\section*{Rim stress of a free wafer with a radial temperature profile}

\subsection*{Premises and conventions}

I consider a solid circular disc of radius $b$ and uniform thickness $h$, without a central hole. I use cylindrical coordinates $(r,\varphi,z)$ with $z$ along the disc normal. The temperature $T(r)$ depends on neither $\varphi$ nor $z$, and it is continuously differentiable for $0\le r\le b$. At the uniform reference temperature $T_0$ the disc is free of stress, and $b$ is its radius in that state. Tensile stress and extension count as positive.

The derivation rests on these premises:
\begin{enumerate}
\item Strains are small, and the material obeys linear elasticity with thermal expansion. Young's modulus $E$, Poisson's ratio $\nu$ and the expansion coefficient $\alpha$ are constants.
\item The disc is in static equilibrium, without body forces. No traction acts on its rim or on its two faces.
\item The disc stays flat and is in plane stress: $\sigma_{zz}=\sigma_{rz}=\sigma_{\varphi z}=0$, and the in-plane stresses do not depend on $z$.
\item The in-plane elastic law and the in-plane thermal expansion are isotropic.
\end{enumerate}

The fourth premise can be met by a crystal. The space group listed for 4H-SiC (compiled values, 2001) is hexagonal. I let the hexagonal $c$ axis lie along the disc normal. With $x$ and $y$ in the disc plane, hexagonal symmetry and plane stress give
\begin{equation}
\begin{aligned}
\varepsilon_{xx}&=s_{11}\sigma_{xx}+s_{12}\sigma_{yy}+\alpha(T-T_0),\\
\varepsilon_{yy}&=s_{12}\sigma_{xx}+s_{11}\sigma_{yy}+\alpha(T-T_0),\\
\varepsilon_{xy}&=(s_{11}-s_{12})\,\sigma_{xy},
\end{aligned}
\label{eq:hex}
\end{equation}
where $s_{11}$ and $s_{12}$ are elastic compliances, $\varepsilon_{xy}$ is the tensor shear strain and $\alpha$ is the expansion coefficient perpendicular to $c$. The three lines combine into one relation between in-plane tensors,
\begin{equation}
\boldsymbol{\varepsilon}=(s_{11}-s_{12})\,\boldsymbol{\sigma}
+s_{12}\,(\operatorname{tr}\boldsymbol{\sigma})\,\mathbf 1
+\alpha(T-T_0)\,\mathbf 1 .
\label{eq:tensor}
\end{equation}
A rotation about $z$ leaves the form of (\ref{eq:tensor}) unchanged, because the trace and the unit tensor are invariant. The law is therefore isotropic in the plane, with
\begin{equation}
E=\frac{1}{s_{11}},\qquad \nu=-\frac{s_{12}}{s_{11}} .
\end{equation}
These are the constants that I use below.

\subsection*{Strain, stress and force balance}

The disc, its temperature and its boundary conditions are unchanged by rotations about the axis and by reflections in planes that contain the axis. The solution of the linear elastic problem is unique up to a rigid motion. After removing that motion I can therefore write the in-plane displacement as a purely radial function $u(r)$.

A radial line element $dr$ changes its length by $u'(r)\,dr$, where a prime means $d/dr$. A circle of circumference $2\pi r$ acquires the circumference $2\pi(r+u)$. Hence
\begin{equation}
\varepsilon_r=u',\qquad \varepsilon_\varphi=\frac{u}{r},
\label{eq:strain}
\end{equation}
and the in-plane shear strain vanishes. Isotropy then makes $\sigma_{r\varphi}$ vanish too. The two remaining stresses are the radial stress $\sigma_r$ and the hoop stress $\sigma_\varphi$, related to the strains by
\begin{equation}
\begin{aligned}
\varepsilon_r&=\frac{\sigma_r-\nu\sigma_\varphi}{E}+\alpha(T-T_0),\\
\varepsilon_\varphi&=\frac{\sigma_\varphi-\nu\sigma_r}{E}+\alpha(T-T_0).
\end{aligned}
\label{eq:hooke}
\end{equation}
Solving this pair for the stresses and inserting (\ref{eq:strain}), I get
\begin{equation}
\begin{aligned}
\sigma_r&=\frac{E}{1-\nu^2}\left[u'+\nu\frac{u}{r}-(1+\nu)\alpha(T-T_0)\right],\\
\sigma_\varphi&=\frac{E}{1-\nu^2}\left[\frac{u}{r}+\nu u'-(1+\nu)\alpha(T-T_0)\right].
\end{aligned}
\label{eq:inverse}
\end{equation}

For the force balance I cut out an element between $r$ and $r+dr$ with opening angle $d\varphi$. The radial stresses on its two curved faces give a net outward force $h\,d\varphi\,d(r\sigma_r)$. The hoop stresses on its two straight faces are inclined to each other by $d\varphi$ and give an inward force $h\,\sigma_\varphi\,dr\,d\varphi$. Their sum must vanish:
\begin{equation}
\frac{d}{dr}(r\sigma_r)=\sigma_\varphi .
\label{eq:balance}
\end{equation}

\subsection*{Displacement}

I write (\ref{eq:balance}) as $r\sigma_r'+\sigma_r-\sigma_\varphi=0$. From (\ref{eq:inverse}) the stress difference is
\begin{equation}
\sigma_r-\sigma_\varphi=\frac{E}{1+\nu}\left(u'-\frac{u}{r}\right),
\end{equation}
and the derivative of the radial stress is
\begin{equation}
\sigma_r'=\frac{E}{1-\nu^2}\left[u''+\nu\left(\frac{u'}{r}-\frac{u}{r^2}\right)-(1+\nu)\alpha T'\right].
\end{equation}
I insert both and multiply by $(1-\nu^2)/(Er)$. The bracket $u'/r-u/r^2$ then carries the factor $\nu+(1-\nu)=1$, so that
\begin{equation}
u''+\frac{u'}{r}-\frac{u}{r^2}
=\frac{d}{dr}\left[\frac1r\frac{d(ru)}{dr}\right]
=(1+\nu)\alpha T' .
\label{eq:ode}
\end{equation}
A first integration, with the integration constant written as $2C$, gives
\begin{equation}
\frac1r\frac{d(ru)}{dr}=(1+\nu)\alpha(T-T_0)+2C .
\label{eq:first}
\end{equation}
I multiply by $r$ and integrate from the centre. The product $ru$ vanishes there because $u$ is bounded, so no second constant appears:
\begin{equation}
ru=(1+\nu)\alpha\int_0^r[T(s)-T_0]\,s\,ds+Cr^2 .
\label{eq:second}
\end{equation}

The integral becomes transparent when I introduce the area average of the temperature inside radius $r$,
\begin{equation}
M(r)=\frac{1}{\pi r^2}\int_0^r T(s)\,2\pi s\,ds
=\frac{2}{r^2}\int_0^r T(s)\,s\,ds .
\label{eq:mean}
\end{equation}
I write $T_{\mathrm{mean}}=M(b)$ for the average over the whole disc and $T_{\mathrm{edge}}=T(b)$ for the rim temperature. Dividing (\ref{eq:second}) by $r^2$ gives
\begin{equation}
\frac ur=\frac{(1+\nu)\alpha}{2}\,[M(r)-T_0]+C .
\label{eq:ur}
\end{equation}
The left side of (\ref{eq:first}) is $u'+u/r$. Subtracting (\ref{eq:ur}) from (\ref{eq:first}) therefore yields
\begin{equation}
u'=(1+\nu)\alpha\left[T(r)-T_0-\frac{M(r)-T_0}{2}\right]+C .
\label{eq:uprime}
\end{equation}

\subsection*{Stresses and the free rim}

I insert (\ref{eq:ur}) and (\ref{eq:uprime}) into the radial line of (\ref{eq:inverse}). The local temperature $T(r)$ cancels, and the terms in $M$ combine with the factor $-(1-\nu)$:
\begin{equation}
\sigma_r=-\frac{E\alpha}{2}[M(r)-T_0]+\frac{EC}{1-\nu}.
\end{equation}
The rim carries no traction, so $\sigma_r(b)=0$. This fixes the constant:
\begin{equation}
C=\frac{(1-\nu)\alpha}{2}\,(T_{\mathrm{mean}}-T_0).
\label{eq:C}
\end{equation}
The radial stress is then
\begin{equation}
\sigma_r(r)=\frac{E\alpha}{2}\,[T_{\mathrm{mean}}-M(r)].
\label{eq:sr}
\end{equation}
The same insertion into the hoop line of (\ref{eq:inverse}) gives
\begin{equation}
\sigma_\varphi=E\alpha\left[\frac{M(r)-T_0}{2}-(T(r)-T_0)\right]+\frac{EC}{1-\nu},
\end{equation}
and with (\ref{eq:C}) this becomes
\begin{equation}
\sigma_\varphi(r)=E\alpha\left[\frac{T_{\mathrm{mean}}+M(r)}{2}-T(r)\right].
\label{eq:st}
\end{equation}
Both stresses are free of $\nu$ and of $T_0$. If the temperature is uniform, then $M(r)=T(r)=T_{\mathrm{mean}}$ and both stresses vanish, as they must for a free disc that expands uniformly.

At the rim $M(b)=T_{\mathrm{mean}}$, and (\ref{eq:st}) reduces to the result:
\begin{equation}
\boxed{\;\sigma_\varphi(b)=E\alpha\,(T_{\mathrm{mean}}-T_{\mathrm{edge}})\;}
\label{eq:rim}
\end{equation}
For $\alpha>0$, a rim colder than the area average is in tension, and a rim hotter than the average is in compression.

At the centre $M(r)$ tends to $T(0)$, because $T$ is continuous. Equations (\ref{eq:sr}) and (\ref{eq:st}) then give equal radial and hoop stresses,
\begin{equation}
\sigma_r(0)=\sigma_\varphi(0)=\frac{E\alpha}{2}\,[T_{\mathrm{mean}}-T(0)].
\end{equation}

\subsection*{A second route to the rim stress}

I can check (\ref{eq:rim}) without solving the differential equation. By the force balance (\ref{eq:balance}),
\begin{equation}
r(\sigma_r+\sigma_\varphi)=r\sigma_r+r\frac{d}{dr}(r\sigma_r)
=\frac{d}{dr}(r^2\sigma_r).
\end{equation}
Integration over the disc gives
\begin{equation}
\int_0^b(\sigma_r+\sigma_\varphi)\,r\,dr=b^2\sigma_r(b)=0 ,
\label{eq:zero}
\end{equation}
so the area average of $\sigma_r+\sigma_\varphi$ vanishes. The sum of the two lines in (\ref{eq:hooke}) is
\begin{equation}
\varepsilon_r+\varepsilon_\varphi=\frac{1-\nu}{E}(\sigma_r+\sigma_\varphi)+2\alpha(T-T_0).
\label{eq:sum}
\end{equation}
By (\ref{eq:strain}) its left side equals $(ru)'/r$, whose area average is
\begin{equation}
\frac{2}{b^2}\int_0^b (ru)'\,dr=\frac{2u(b)}{b}.
\end{equation}
I average the right side of (\ref{eq:sum}) with the help of (\ref{eq:zero}) and obtain
\begin{equation}
\frac{u(b)}{b}=\alpha\,(T_{\mathrm{mean}}-T_0).
\label{eq:ub}
\end{equation}
The rim thus takes the circumference that a stress-free disc would have at the uniform temperature $T_{\mathrm{mean}}$. Since $\sigma_r(b)=0$, the hoop line of (\ref{eq:hooke}) at the rim reads
\begin{equation}
\frac{u(b)}{b}=\frac{\sigma_\varphi(b)}{E}+\alpha\,(T_{\mathrm{edge}}-T_0).
\end{equation}
Equating the two expressions for $u(b)/b$ returns (\ref{eq:rim}). This route shows the origin of the stress: the rim is elastically strained by the difference between the thermal expansion of the average disc and its own.

\subsection*{The rim stress in terms of the gradient}

Integration by parts turns the area average into
\begin{equation}
T_{\mathrm{mean}}=\frac{2}{b^2}\int_0^b T\,r\,dr
=T_{\mathrm{edge}}-\frac{1}{b^2}\int_0^b r^2\,T'(r)\,dr ,
\end{equation}
and the rim stress becomes
\begin{equation}
\sigma_\varphi(b)=-\frac{E\alpha}{b^2}\int_0^b r^2\,T'(r)\,dr .
\label{eq:grad}
\end{equation}
A gradient at radius $r$ enters with the weight $r^2$. A given temperature drop in a narrow annulus therefore contributes more to the rim stress the farther out the annulus lies. For $\alpha>0$, a temperature that falls monotonically from centre to edge, and is not constant, puts the rim in tension.

\subsection*{Parabolic profile}

Let $T_{\mathrm{centre}}=T(0)$ and $\Delta T=T_{\mathrm{centre}}-T_{\mathrm{edge}}$. The parabolic profile is
\begin{equation}
T(r)=T_{\mathrm{centre}}-\Delta T\,\frac{r^2}{b^2}.
\label{eq:par}
\end{equation}
Its average inside radius $r$ follows from (\ref{eq:mean}):
\begin{equation}
M(r)=T_{\mathrm{centre}}-\frac{\Delta T}{2}\frac{r^2}{b^2},\qquad
T_{\mathrm{mean}}=T_{\mathrm{centre}}-\frac{\Delta T}{2}.
\end{equation}
The area average lies midway between the centre and edge temperatures. Equations (\ref{eq:sr}) and (\ref{eq:st}) give the complete stress field,
\begin{equation}
\sigma_r=-\frac{E\alpha\,\Delta T}{4}\left(1-\frac{r^2}{b^2}\right),\qquad
\sigma_\varphi=\frac{E\alpha\,\Delta T}{4}\left(3\frac{r^2}{b^2}-1\right),
\label{eq:field}
\end{equation}
and at the rim
\begin{equation}
\sigma_\varphi(b)=\frac{E\alpha}{2}\,(T_{\mathrm{centre}}-T_{\mathrm{edge}}).
\label{eq:half}
\end{equation}

For $\alpha\,\Delta T>0$ the radial stress is compressive everywhere inside the rim. The hoop stress rises monotonically with $r$. It is compressive at the centre, passes through zero at $r=b/\sqrt3$ and is tensile beyond. The bracket $3r^2/b^2-1$ runs from $-1$ to $2$, and $1-r^2/b^2$ runs from $1$ to $0$. The rim hoop stress is therefore the largest in-plane normal stress in the disc, in magnitude as well as in tension.

The radial and hoop stresses of (\ref{eq:field}), divided by $E\alpha\,\Delta T$, are plotted against the relative radius $r/b$ for the parabolic profile. The two curves start from the same compressive value at the centre and separate outwards. The radial stress fades to zero at the free rim, while the hoop stress changes sign at the marked radius and reaches its largest tension at the rim.

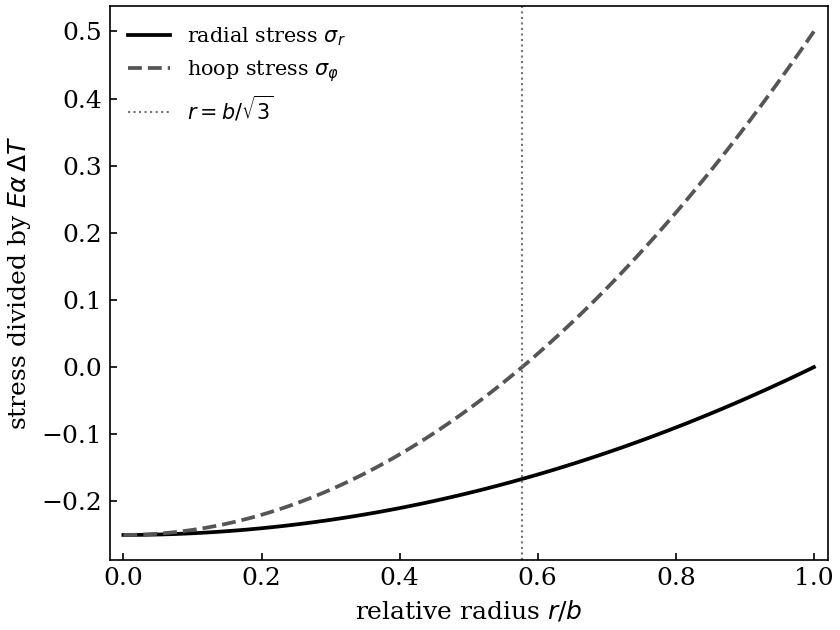

The factor $1/2$ in (\ref{eq:half}) belongs to the parabola. For the profile $T=T_{\mathrm{centre}}-\Delta T\,(r/b)^n$ with $n\ge1$, the average is $T_{\mathrm{mean}}=T_{\mathrm{centre}}-2\Delta T/(n+2)$, and (\ref{eq:rim}) gives
\begin{equation}
\sigma_\varphi(b)=\frac{n}{n+2}\,E\alpha\,\Delta T .
\label{eq:power}
\end{equation}
The value $n=2$ recovers (\ref{eq:half}), while $n=4$ gives the factor $2/3$. At fixed $\Delta T$ the rim stress grows with $n$, because the temperature drop moves towards the rim. The centre and edge temperatures alone thus do not determine the rim stress; the profile between them enters through the area average.

\subsection*{Illustration: a 150 mm wafer in an epitaxy reactor}

I apply the result to a model disc that stands for a 4H-SiC wafer of diameter 150 mm in an epitaxy reactor, with the $c$ axis along its normal. I assume an in-plane Young's modulus of 500 GPa and an in-plane expansion coefficient of 5 × 10⁻⁶ K$^{-1}$. The stresses below are those of this model. The profile is parabolic, with a centre temperature of 1900 K and an edge temperature of 1890 K.

The centre-to-edge difference is 10 K, and the area average is 1895 K. Equation (\ref{eq:half}) gives
\begin{equation}
\sigma_\varphi(b)=\frac{E\alpha\,\Delta T}{2}=12.5\ \mathrm{MPa}.
\end{equation}
The sign is positive, so the cold rim is in tension. Each kelvin of centre-to-edge difference contributes 1.25 MPa. At the centre the radial and hoop stresses are both compressive, with a magnitude of 6.25 MPa, and the hoop stress changes sign at a radius of 43.3 mm.

Equation (\ref{eq:ub}) expresses the same rim stress as a length. The rim circumference exceeds that of a stress-free ring of the same reference radius at the edge temperature by
\begin{equation}
2\pi b\,\alpha\,(T_{\mathrm{mean}}-T_{\mathrm{edge}})=11.8\ \mu\mathrm{m}.
\end{equation}
Dividing this length by $2\pi b$ and multiplying by $E$ returns the rim stress of 12.5 MPa.